\section{Residual moisture behind a getter that releases hydrogen}

\subsection{The bed and its balance}

Moist argon flows through a bed of hot iron that also contains FeO. Water oxidises the metal and hydrogen reduces the oxide. The reaction is written in the direction of reduction,
\begin{equation}
\mathrm{FeO(s)+H_2(g)\rightleftharpoons Fe(s)+H_2O(g)},
\label{eq:reaction}
\end{equation}
and the partial pressures of water and hydrogen at the outlet are called $p$ and $q$. The model rests on these premises:
\begin{itemize}
\item The gases are ideal, and argon is inert.
\item Fe and FeO are pure solids of fixed composition with activity 1. No other solid takes part.
\item The metal absorbs no hydrogen, and free oxygen is left out of the gas balance.
\item The gas leaves in equilibrium with both solids, and neither solid is used up.
\item The total pressure $P$ is the same at inlet and outlet.
\end{itemize}
The equilibrium constant of reaction (\ref{eq:reaction}) is then a ratio of two pressures, from which the standard pressure cancels:
\begin{equation}
K=\frac{p}{q}.
\label{eq:K}
\end{equation}

Let the feed carry water at pressure $w$ and hydrogen at pressure $h$. Each molecule of water that is consumed is replaced by one molecule of hydrogen. The number of gas molecules does not change, so at constant $P$ the loss of water pressure, $x$, equals the gain of hydrogen pressure:
\begin{equation}
p=w-x,\qquad q=h+x .
\label{eq:balance}
\end{equation}
Insertion into (\ref{eq:K}) gives $w-x=K(h+x)$, and hence
\begin{equation}
x=\frac{w-Kh}{1+K},\qquad
p=\frac{K}{1+K}\,(w+h).
\label{eq:result}
\end{equation}
Two quantities determine the residual moisture. One is the sum $s=w+h$, which the bed cannot change because it neither stores nor supplies hydrogen atoms. The other is the fraction of this sum that leaves as water,
\begin{equation}
\theta=\frac{K}{1+K},\qquad p=\theta s .
\label{eq:theta}
\end{equation}

The sign of $x$ gives the direction of the reaction. For $w>Kh$ the bed dries the gas and metal is consumed. For $w<Kh$ it moistens the gas and oxide is consumed. A bed of iron without any FeO cannot do the latter. It lets a feed with $w<Kh$ pass unchanged, and its outlet pressure is the smaller of $w$ and $\theta s$.

\subsection{The question}

The bed is at 900 K and at a total pressure of 100 kPa. The feed contains 10 Pa of water and 2 Pa of hydrogen. The equilibrium ratio at this temperature is assumed to be $K=$ 0.35, and the standard enthalpy of reaction (\ref{eq:reaction}) is assumed to be $\Delta H=$ 17 kJ/mol, independent of temperature. The numbers below are therefore those of a model getter.

In this reference state $w/h=$ 5, which exceeds $K$, so the bed dries the gas. Equation (\ref{eq:result}) gives a residual moisture of 3.11 Pa, while the outlet hydrogen has risen to 8.89 Pa.

One condition is now changed at a time. Gas that is added to the feed replaces argon molecule for molecule, and gas that is removed is replaced by argon in the same way, so that $P$ stays fixed except in change (e). Does the residual moisture rise or fall, and by how much?
\begin{itemize}
\item[(a)] The feed receives 5 Pa more water.
\item[(b)] The feed receives 5 Pa more hydrogen instead.
\item[(c)] A second, identical bed is placed behind the first.
\item[(d)] The bed is heated to 950 K.
\item[(e)] The total pressure is doubled at fixed composition of the feed.
\item[(f)] A second bed is added as in (c), and all hydrogen is removed from the gas between the beds.
\item[(g)] The hydrogen in the feed is raised to 40 Pa.
\end{itemize}

\subsection{Reasoning}

\paragraph{(a) More water.} Suppose the bed converted all the added water. The outlet would then hold the old amount of water beside more hydrogen, and its ratio would lie below $K$. Suppose instead that it converted none. The ratio would then lie above $K$. Equilibrium lies between these cases, so the moisture rises by a part of the added amount.

\paragraph{(b) More hydrogen.} Hydrogen added to an outlet gas in equilibrium pushes its ratio below $K$. The ratio is restored when some hydrogen takes oxygen from the solid and becomes water. The moisture rises although no water was added. The rise is as large as in (a), because the bed exchanges oxygen freely and the outlet retains no record of whether a hydrogen molecule entered with an oxygen atom or without one. Since $K<1$, water is the minority of the two species at the outlet, and less than half of the addition appears as moisture.

\paragraph{(c) A longer path.} The gas enters the second bed with the ratio $K$. It has no tendency to oxidise the metal or to reduce the oxide, so the second bed changes nothing.

\paragraph{(d) Heating.} With $\Delta H>0$ reduction absorbs heat, and heating raises $K$. The sum $s$ is fixed by the feed, so a larger share of it leaves as water and the moisture rises. Its relative rise is smaller than that of $K$: the additional water is made from hydrogen, so the ratio $p/q$ grows through its numerator and its denominator together.

\paragraph{(e) Compression.} Reaction (\ref{eq:reaction}) has one gas molecule on each side. Compression multiplies both outlet pressures by the same factor and leaves their ratio at $K$. The partial pressure of water doubles, and its mole fraction stays as it was.

\paragraph{(f) Hydrogen removed between the beds.} The gas now enters the second bed with water and no hydrogen. It oxidises metal until the ratio has come down to $K$ again. The moisture falls, and the second bed passes the fraction $\theta$ of what it receives.

\paragraph{(g) Much more hydrogen.} The direction of the reaction changes when $h$ passes $w/K$, which is 28.6 Pa for the given feed. The new value lies above this limit. The bed therefore gives off water, and the gas leaves moister than it came.

\subsection{Calculation}

\paragraph{Changes of the feed.} At fixed temperature (\ref{eq:result}) is linear in both feed pressures, with equal slopes:
\begin{equation}
\frac{\partial p}{\partial w}=\frac{\partial p}{\partial h}=\frac{K}{1+K}=\theta .
\label{eq:slopes}
\end{equation}
Here $\theta=$ 0.259. An addition of 5 Pa to either species raises the residual moisture by 1.30 Pa, to 4.41 Pa. This settles (a) and (b). The two cases differ in the water that the bed takes up, $x=w-p$. It grows to 10.6 Pa in (a) and shrinks to 5.59 Pa in (b), from 6.89 Pa in the reference state.

The same linear law covers (g), since both solids are present. The outlet moisture is 13.0 Pa, and the bed adds 2.96 Pa to the water in the feed. This lasts as long as FeO remains. Once the oxide is used up, the water leaves at its feed pressure of 10 Pa.

The hydrogen pressure $h$ in the feed is varied in the figure, which shows the residual moisture behind a bed with FeO and behind one without it, at fixed $w=$ 10 Pa and $K=$ 0.35. The two curves coincide up to $h=w/K$, which is 28.6 Pa. Beyond this limit the moisture behind the bed with FeO continues to rise along the same straight line, while iron without FeO passes the water at its feed pressure.

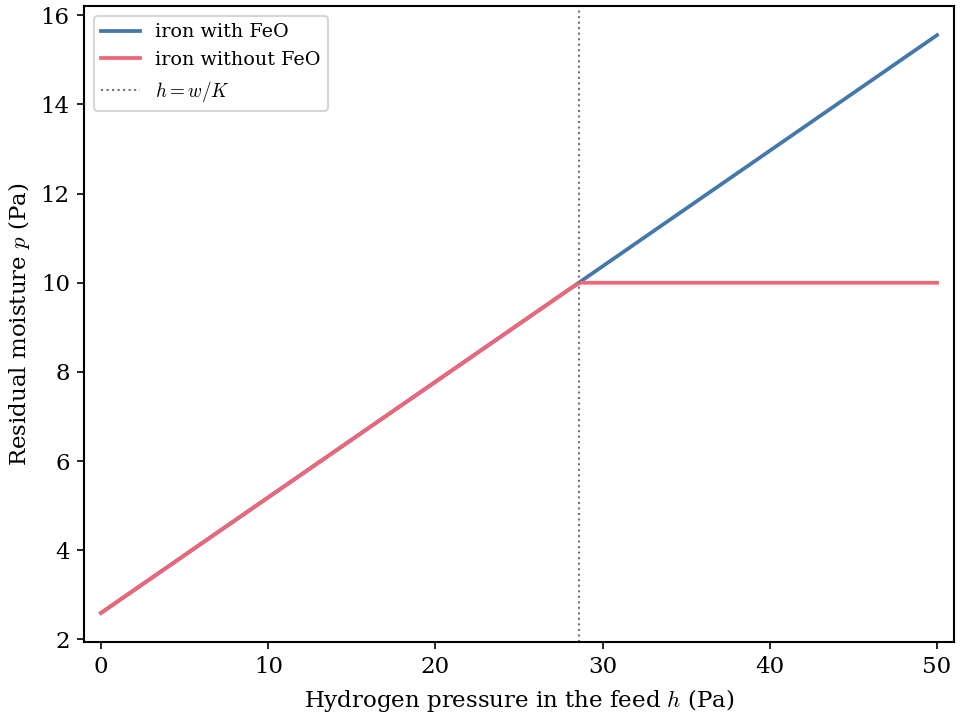

\paragraph{A second bed.} In (c) the second bed receives water at $\theta s$ and hydrogen at $(1-\theta)s$. Their sum is $s$, and (\ref{eq:theta}) returns $\theta s$. The change is zero.

In (f) the sum at the second inlet is $\theta s$ alone, so that
\begin{equation}
p_2=\theta\,(\theta s)=\theta^2 s .
\label{eq:second}
\end{equation}
The moisture falls to 0.807 Pa. If hydrogen is removed before each further bed as well, the argument repeats and $n$ beds leave
\begin{equation}
p_n=\theta^{\,n}s .
\label{eq:stages}
\end{equation}
For a limit of 0.1 Pa, three beds are too few, since they leave 0.209 Pa. Four beds suffice and leave 0.0542 Pa.

\paragraph{Temperature.} The van 't Hoff equation with constant $\Delta H$ reads
\begin{equation}
\frac{d\ln K}{dT}=\frac{\Delta H}{RT^2},\qquad
K(T)=K(T_0)\exp\!\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1T\right)\right].
\label{eq:vanthoff}
\end{equation}
From (\ref{eq:theta}) one has $d\ln p/d\ln K=1/(1+K)$ at fixed $s$. The chain rule gives
\begin{equation}
\frac{dp}{dT}=\frac{p}{1+K}\,\frac{\Delta H}{RT^2}.
\label{eq:slopeT}
\end{equation}
The factor $1/(1+K)$ expresses the weakening found in the reasoning for (d). With the slope at 900 K, a rise of 50 K is estimated to add 0.291 Pa. The full calculation uses $K=$ 0.394 at 950 K from (\ref{eq:vanthoff}). It gives a residual moisture of 3.39 Pa, a rise of 0.283 Pa, slightly less than the estimate. In relative terms $K$ grows by 12.7\,\% and the moisture by 9.11\,\%.

\paragraph{Total pressure.} In (e) both $w$ and $h$ double. The residual moisture doubles to 6.22 Pa, and its mole fraction remains 31.1 parts per million.

The results are collected here; the reference value is 3.11 Pa.

\begin{center}
\begin{tabular}{llll}
\hline
 & Changed condition & $p$ (Pa) & Change (Pa)\\
\hline
(a) & 5 Pa more water & 4.41 & $+$1.30\\
(b) & 5 Pa more hydrogen & 4.41 & $+$1.30\\
(c) & second bed & 3.11 & none\\
(d) & heated to 950 K & 3.39 & $+$0.283\\
(e) & total pressure doubled & 6.22 & $+$3.11\\
(f) & second bed, hydrogen removed & 0.807 & $-$2.30\\
(g) & hydrogen at 40 Pa & 13.0 & $+$9.85\\
\hline
\end{tabular}
\end{center}

\subsection{Two changes at once}

Let the bed be heated as in (d) while the feed receives the extra hydrogen of (b). Write $\theta'$ for the value of $\theta$ at the higher temperature and $\Delta h$ for the addition. The total change is
\begin{equation}
\theta'(s+\Delta h)-\theta s
=(\theta'-\theta)\,s+\theta\,\Delta h+(\theta'-\theta)\,\Delta h .
\label{eq:both}
\end{equation}
The first two terms are the separate effects. The third is positive because heating raises $\theta$: the added hydrogen is also converted at the higher fraction. The separate effects sum to 1.58 Pa, the third term contributes 0.118 Pa, and the total rise is 1.70 Pa.

\subsection{Moisture and oxygen potential}

The oxygen potential of the outlet gas responds differently from its moisture. Let $K_{\mathrm w}$ be the equilibrium constant of $\mathrm{H_2+\tfrac12O_2\rightleftharpoons H_2O}$ and $p^\circ$ the standard pressure. If this reaction is also in equilibrium at the outlet, then
\begin{equation}
\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/2}=\frac{1}{K_{\mathrm w}}\,\frac{p}{q}=\frac{K}{K_{\mathrm w}} .
\label{eq:oxygen}
\end{equation}
The right-hand side depends on temperature alone. The oxygen potential $RT\ln(p_{\mathrm{O_2}}/p^\circ)$ is therefore the same in the reference state and after each of the changes (a), (b), (c), (e), (f) and (g), as long as both solids remain. The solids fix the ratio of water to hydrogen, and the sum $s$ sets the amount of water at that ratio. Removal of hydrogen between two beds thus lowers the moisture at the final outlet by the factor $\theta$ and leaves the oxygen potential there unchanged.